# One-loop exponents of the conserved growth equation

A film grows from a flat start on a $d$-dimensional periodic substrate of side $L$, with $1\le d<4$. There is no desorption, and there are no vacancies or overhangs. The height $h(\mathbf x,t)$, measured from the mean deposited thickness, is taken to obey

$$\partial_t h=-K\nabla^4h+\lambda\nabla^2(\nabla h)^2+\eta ,\qquad K>0. \tag{1}$$

The deterministic terms are the divergence of a surface current and conserve volume. The beam noise $\eta$ is not conserved. It is Gaussian, with zero mean and

$$\langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=2D\,\delta^d(\mathbf x-\mathbf x')\,\delta(t-t').$$

Conventions: $h=\int_{\mathbf k}h_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$ with $\int_{\mathbf k}=\int d^dk/(2\pi)^d$, and wave numbers are cut off at $\Lambda$. A bar is a substrate average; brackets are a noise average.

The width is defined by $W^2=\langle\overline{(h-\bar h)^2}\rangle$. We assume dynamic scaling, $W=L^\alpha f(t/L^z)$. For $t\gg L^z$ the width saturates at $W_{\rm sat}\propto L^\alpha$. For $t\ll L^z$ it is independent of $L$, so $W\propto t^\beta$ with $\beta=\alpha/z$.

## Problem 1. The linear equation

Set $\lambda=0$. Find the height spectrum and the exponents, and evaluate $W$ for $d=1$.

**Solution.** Each mode relaxes independently:

$$h_{\mathbf k}(t)=\int_0^t e^{-Kk^4(t-t')}\eta_{\mathbf k}(t')\,dt'.$$

With $\langle h_{\mathbf k}h_{\mathbf k'}\rangle=(2\pi)^d\delta^d(\mathbf k+\mathbf k')\,S(k,t)$,

$$S(k,t)=S_0(k)\left(1-e^{-2Kk^4t}\right),\qquad S_0(k)=\frac{D}{Kk^4}. \tag{2}$$

The relaxation time is proportional to $k^{-4}$. The sum $W_{\rm sat}^2=L^{-d}\sum_{\mathbf k\ne0}S_0(k)$ converges as $\Lambda\to\infty$ for $d<4$ and is proportional to $L^{4-d}$. Hence

$$z_0=4,\qquad \alpha_0=\frac{4-d}{2},\qquad \beta_0=\frac{4-d}{8}.$$

For $d=1$ and $\Lambda\to\infty$, summing over $k=2\pi n/L$ gives

$$W_{\rm sat}^2=\frac{2\zeta(4)}{(2\pi)^4}\,\frac{DL^3}{K}.$$

On an infinite line, substitute $y=(2Kt)^{1/4}k$ and integrate by parts:

$$W^2=\frac{D(2Kt)^{3/4}}{\pi K}\int_0^\infty\frac{1-e^{-y^4}}{y^4}\,dy=\frac{\Gamma(1/4)}{3\pi}\,\frac DK\,(2Kt)^{3/4}.$$

## Problem 2. Power counting

Rescale $\mathbf x=b\mathbf x'$, $t=b^zt'$, $h=b^\alpha h'$. Find the new coefficients and the dimensionless coupling.

**Solution.** Multiply (1) by $b^{z-\alpha}$. The new noise is $b^{z-\alpha}\eta$, and the delta functions in its correlator supply $b^{-d-z}$. Therefore

$$K'=b^{z-4}K,\qquad \lambda'=b^{\alpha+z-4}\lambda,\qquad D'=b^{z-2\alpha-d}D. \tag{3}$$

The combination $\lambda^2D/K^3$ is multiplied by $b^{4-d}$, whatever $\alpha$ and $z$ are. Define

$$g=A_d\,\frac{\lambda^2D}{K^3}\,\Lambda^{d-4},\qquad A_d=\frac{2\pi^{d/2}}{(2\pi)^d\,\Gamma(d/2)}. \tag{4}$$

Here $A_d$ is the area of the unit sphere divided by $(2\pi)^d$, so $A_1=1/\pi$. For $d<4$ a weak nonlinearity grows under rescaling, and the linear fixed point is unstable.

## Problem 3. The noise strength

Write $h=H+\phi$, where $\phi$ holds the modes in the shell $\Lambda e^{-d\ell}<Q<\Lambda$. Show that eliminating $\phi$ leaves $D$ unchanged, and deduce an exponent relation.

**Solution.** Consider modes of $H$ with $k\ll\Lambda$. The cross term $\nabla H\cdot\nabla\phi$ then has wave numbers near $\Lambda$ and drops out of the slow equation:

$$\partial_tH=-K\nabla^4H+\lambda\nabla^2\left[(\nabla H)^2+(\nabla\phi)^2\right]+\eta . \tag{5}$$

The shell enters behind $\nabla^2$, that is, with a factor $k^2$. The fluctuating part of $(\nabla\phi)^2$ thus adds a noise whose spectrum is $k^4$ times shell integrals. These stay finite as $k\to0$ because the shell excludes $Q=0$. The constant part $2D$ of the noise spectrum receives nothing, at any order in $\lambda$.

A fixed point with finite, nonzero $D$ therefore requires, by (3),

$$z=2\alpha+d. \tag{6}$$

As a check, average (1) over the substrate. Both deterministic terms vanish, so $d\bar h/dt=\bar\eta$ and

$$\langle\bar h^2\rangle=\frac{2Dt}{L^d} \tag{7}$$

for any $\lambda$. The left side scales as $b^{2\alpha}$ and the right side as $b^{z-d}$, which reproduces (6).

## Problem 4. The coefficient K at one loop

The one-loop approximation keeps the equation of the shell modes linear in $\phi$:

$$\partial_t\phi=-K\nabla^4\phi+2\lambda\nabla^2(\nabla H\cdot\nabla\phi)+\eta . \tag{8}$$

Take $H$ static, which is the zero-frequency limit, and find the correction $\delta K$.

**Solution.** Equation (8) is isotropic and contains $H$ through its gradient. The stationary average therefore has the expansion

$$\langle(\nabla\phi)^2\rangle=\text{const}-a\,\nabla^2H+c\,(\nabla H)^2+\dots \tag{9}$$

Insertion in (5) gives $\delta K=\lambda a$ and $\delta\lambda=\lambda c$. To find $a$, work to first order in $H$. In Fourier space (8) reads

$$\partial_t\phi_{\mathbf q}=-Kq^4\phi_{\mathbf q}+2\lambda q^2\int_{\mathbf k}\mathbf k\cdot(\mathbf q-\mathbf k)\,H_{\mathbf k}\,\phi_{\mathbf q-\mathbf k}+\eta_{\mathbf q}.$$

Set $\partial_t\langle\phi_{\mathbf q}\phi_{\mathbf p}\rangle=0$ and use the spectrum $S_0$ in the terms that already contain $H$. For $\mathbf k=\mathbf q+\mathbf p\ne0$,

$$K(q^4+p^4)\langle\phi_{\mathbf q}\phi_{\mathbf p}\rangle=-2\lambda\left[q^2(\mathbf k\cdot\mathbf p)S_0(p)+p^2(\mathbf k\cdot\mathbf q)S_0(q)\right]H_{\mathbf k}.$$

Put $\mathbf q=\mathbf k/2+\mathbf Q$ and $\mathbf p=\mathbf k/2-\mathbf Q$. By convention the shell restriction is imposed on $Q$. The Fourier component of $\langle(\nabla\phi)^2\rangle$ is

$$-\int_{\mathbf Q}\mathbf q\cdot\mathbf p\,\langle\phi_{\mathbf q}\phi_{\mathbf p}\rangle=\frac{2\lambda D}{K^2}H_{\mathbf k}\int_{\mathbf Q}M,$$

$$M=\frac{\mathbf q\cdot\mathbf p}{q^4+p^4}\left[\frac{p^2\,\mathbf k\cdot\mathbf q}{q^4}+\frac{q^2\,\mathbf k\cdot\mathbf p}{p^4}\right].$$

Expand for $k\ll Q$, with $\theta$ the angle between $\mathbf k$ and $\mathbf Q$:

- The prefactor tends to $-1/(2Q^2)$.
- In the first term of the bracket, $p^2/q^4=Q^{-2}[1-3(k/Q)\cos\theta+\dots]$ and $\mathbf k\cdot\mathbf q=kQ\cos\theta+k^2/2$.
- The second term follows from $\cos\theta\to-\cos\theta$.

The terms linear in $k$ cancel, and the bracket becomes $k^2(1-6\cos^2\theta)/Q^2$. Thus

$$M=\frac{k^2\,(6\cos^2\theta-1)}{2Q^4}+O(k^4).$$

The angular mean of $\cos^2\theta$ is $1/d$, and the shell integral of $Q^{-4}$ is $A_d\Lambda^{d-4}d\ell$. Comparison with the term $ak^2H_{\mathbf k}$ of (9) gives

$$a=\frac{6-d}{d}\,\frac{\lambda D}{K^2}\,A_d\Lambda^{d-4}\,d\ell ,$$

$$\delta K=B_d\,g\,K\,d\ell,\qquad B_d=\frac{6-d}{d}. \tag{10}$$

Since $B_d>0$, the short waves increase $K$ for either sign of $\lambda$.

## Problem 5. The coefficient λ at one loop

Find $c$ in (9) by choosing a uniform tilt, $H=\mathbf u\cdot\mathbf x$.

**Solution.** For this background all higher derivatives of $H$ vanish, and (9) reduces to $\text{const}+cu^2+\dots$ Equation (8) becomes diagonal:

$$\partial_t\phi_{\mathbf q}=-(Kq^4+i\omega_{\mathbf q})\,\phi_{\mathbf q}+\eta_{\mathbf q},\qquad \omega_{\mathbf q}=2\lambda q^2\,\mathbf u\cdot\mathbf q .$$

The tilt adds a phase rotation and leaves the damping unchanged. The stationary spectrum is

$$2D\int_0^\infty\left|e^{-(Kq^4+i\omega_{\mathbf q})\tau}\right|^2d\tau=S_0(q),$$

independent of $\mathbf u$. Hence $c=0$ and $\delta\lambda=0$. By (3), a fixed point with finite, nonzero $\lambda$ requires

$$\alpha+z=4\qquad\text{(one loop)}. \tag{11}$$

This argument uses the linearity of (8). A moving frame removes a frequency linear in $\mathbf q$, whereas $\omega_{\mathbf q}$ is cubic. In $d=1$,

$$\omega_q+\omega_p-\omega_{q+p}=-6\lambda u\,qp\,(q+p),$$

so the tilt does not drop out of the coupling among three $\phi$ modes that (8) omits. Relation (11) is thus established at one loop, and relation (6) at every order.

## Problem 6. The fixed point

Combine shell elimination with rescaling by $b=e^{d\ell}$, keeping the three coefficients of (1). Find the stable fixed point and its exponents.

**Solution.** Equations (3) and (10), with $\delta D=\delta\lambda=0$, give

$$\frac{d\ln K}{d\ell}=z-4+B_dg,\qquad \frac{d\ln\lambda}{d\ell}=\alpha+z-4,\qquad \frac{d\ln D}{d\ell}=z-2\alpha-d.$$

In $d\ln g=2\,d\ln\lambda+d\ln D-3\,d\ln K$ the exponents $\alpha$ and $z$ cancel:

$$\frac{dg}{d\ell}=g\,(4-d-3B_d\,g).$$

This equation is linear in $1/g$. With initial value $g_0$,

$$g(\ell)=\frac{g^*}{1+(g^*/g_0-1)\,e^{-(4-d)\ell}},\qquad g^*=\frac{4-d}{3B_d}=\frac{d\,(4-d)}{3\,(6-d)}. \tag{12}$$

Every $g_0>0$ flows to $g^*$. Stationarity of $K$ there gives $z=4-B_dg^*=4-(4-d)/3$, and (11) then gives $\alpha$:

$$\boxed{\alpha=\frac{4-d}{3},\qquad z=\frac{8+d}{3},\qquad \beta=\frac{4-d}{8+d}} \tag{13}$$

These values satisfy (6). The magnitude of $B_d$ cancels from them; its positive sign is what places the fixed point at $g^*>0$. As $d\to4$, $g^*$ vanishes and (13) joins the linear exponents.

## Problem 7. The conserved restricted solid-on-solid model

Model the profile of an epitaxial layer by integer heights $h_i$ on a ring of $L$ sites, with the restriction $|h_{i+1}-h_i|\le1$. Call a site *open* if neither neighbour is lower, so that adding a particle respects the restriction.

Particles arrive at each site as independent Poisson processes of unit rate. A particle that arrives at an open site stays there. Any other moves at once to the nearest open site, with ties decided by a fair coin. A lowest site is open, so every particle is incorporated.

Show that the growth rate is a constant plus a lattice Laplacian, and obtain the continuum equation.

**Solution.** Let two successive open sites be a distance $m$ apart. The $m-1$ closed sites between them send half of their flux to each end. An open site between gaps $m_-$ and $m_+$ therefore grows at the rate

$$w_i=1+\frac{m_--1}{2}+\frac{m_+-1}{2},$$

while a closed site has $w_i=0$.

For the site $j$ steps from the left end of a gap $m$, define $\mu=j(m-j)/2$. This vanishes on open sites. On a closed site its second difference is $-1$. On an open site the second difference is $(m_--1)/2+(m_+-1)/2$. In both cases, and for every configuration,

$$w_i=1+\mu_{i+1}-2\mu_i+\mu_{i-1}. \tag{14}$$

The quantity $\mu_i$ is fixed by height differences, and the rule is symmetric under $x\to-x$. Assume that the coarse-grained $\mu$ has a gradient expansion, and truncate it at two derivatives:

$$\mu=\mu_0-K\,\partial_x^2h+\lambda\,(\partial_xh)^2 .$$

After the shift $h\to h+t$, which removes the mean growth, (14) becomes the deterministic part of (1). A term $\partial_x^2h$ in the growth rate would need a term proportional to $h$ in $\mu$, which invariance under height shifts forbids.

The rule singles out local minima, so it has no symmetry $h\to-h$ that would force $\lambda$ to vanish. We take $K>0$ and $\lambda\ne0$ as premises.

The number of particles deposited in time $t$ is Poisson distributed with variance $Lt$. The variance of $\bar h$ is then $t/L$, and (7) gives $D=1/2$ in lattice units.

## Problem 8. Exponents of the lattice model

(a) Give the one-loop exponents and the scales on which they apply.

(b) Find the change of $W_{\rm sat}$ and of the saturation time when $L$ is multiplied by 4. Find the change of $W$ before saturation when the deposition time is multiplied by 10. Compare with the linear equation.

(c) Compare both values of $\alpha$ with the height restriction.

**Solution.** (a) For $d=1$, $B_1=5$ and $g^*=1/5$. Equation (13) gives

$$\alpha=1,\qquad z=3,\qquad \beta=\frac13 .$$

In terms of the running wave number $k=\Lambda e^{-\ell}$, equations (4) and (12) give

$$\frac{g}{g^*}=\frac{1}{1+(\xi k)^3-(k/\Lambda)^3},\qquad \xi^3=\frac{\pi K^3}{5\lambda^2D}=\frac{2\pi K^3}{5\lambda^2}.$$

The fixed point governs wavelengths large compared with both $\xi$ and the lattice spacing.

How far below the cutoff must $k$ fall before a weak nonlinearity takes over? The plot shows $g/g^*$ against $k/\Lambda$ in $d=1$ for three values of $\xi\Lambda$, that is, for three initial couplings $g_0=g^*/(\xi\Lambda)^3$. As $k$ decreases, each curve leaves the nearly linear regime $g\ll g^*$, passes about $g^*/2$ at $k=1/\xi$ and levels off at the same fixed point, so a weaker initial coupling only moves the crossover to longer wavelengths.

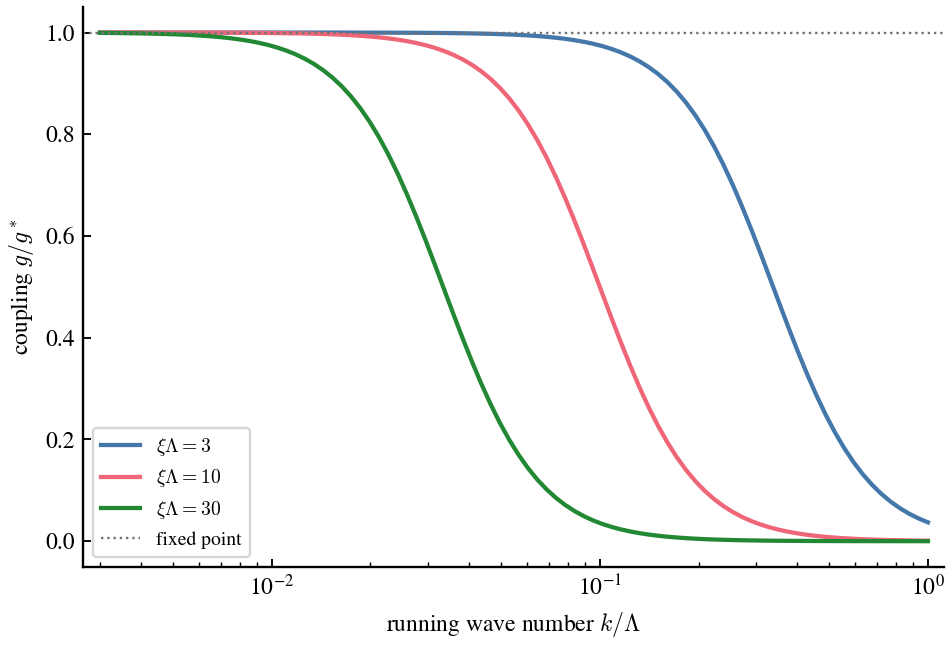

(b) In the scaling regime the three factors are the size ratio to the powers $\alpha$ and $z$, and the time ratio to the power $\beta$.

| | Linear equation | One loop |
|---|---|---|
| $\alpha,\ z,\ \beta$ | $3/2,\ 4,\ 3/8$ | $1,\ 3,\ 1/3$ |
| Factor in $W_{\rm sat}$ | 8 | 4 |
| Factor in saturation time | 256 | 64 |
| Factor in $W$ before saturation | 2.37 | 2.15 |

(c) Suppose the stationary spectrum is $S=C|k|^{-1-2\alpha}$ below some wave number $k_0$, with $C$ and $k_0$ independent of $L$. This form gives $W_{\rm sat}\propto L^\alpha$. The long waves contribute

$$\frac C\pi\int_{2\pi/L}^{k_0}k^{1-2\alpha}\,dk$$

to the mean-square slope, which the restriction bounds by 1. The integral grows linearly in $L$ for $\alpha=3/2$, grows as $\ln L$ for $\alpha=1$, and stays finite for $\alpha<1$.

A pure power-law spectrum of the lattice model must therefore have $\alpha<1$ as $L\to\infty$. With (6) this means $z=2\alpha+1<3$ and $\beta=\alpha/(2\alpha+1)<1/3$. The linear exponents are excluded, and the one-loop values $\alpha=1$, $z=3$, $\beta=1/3$ are the upper limits of the range that the restriction allows.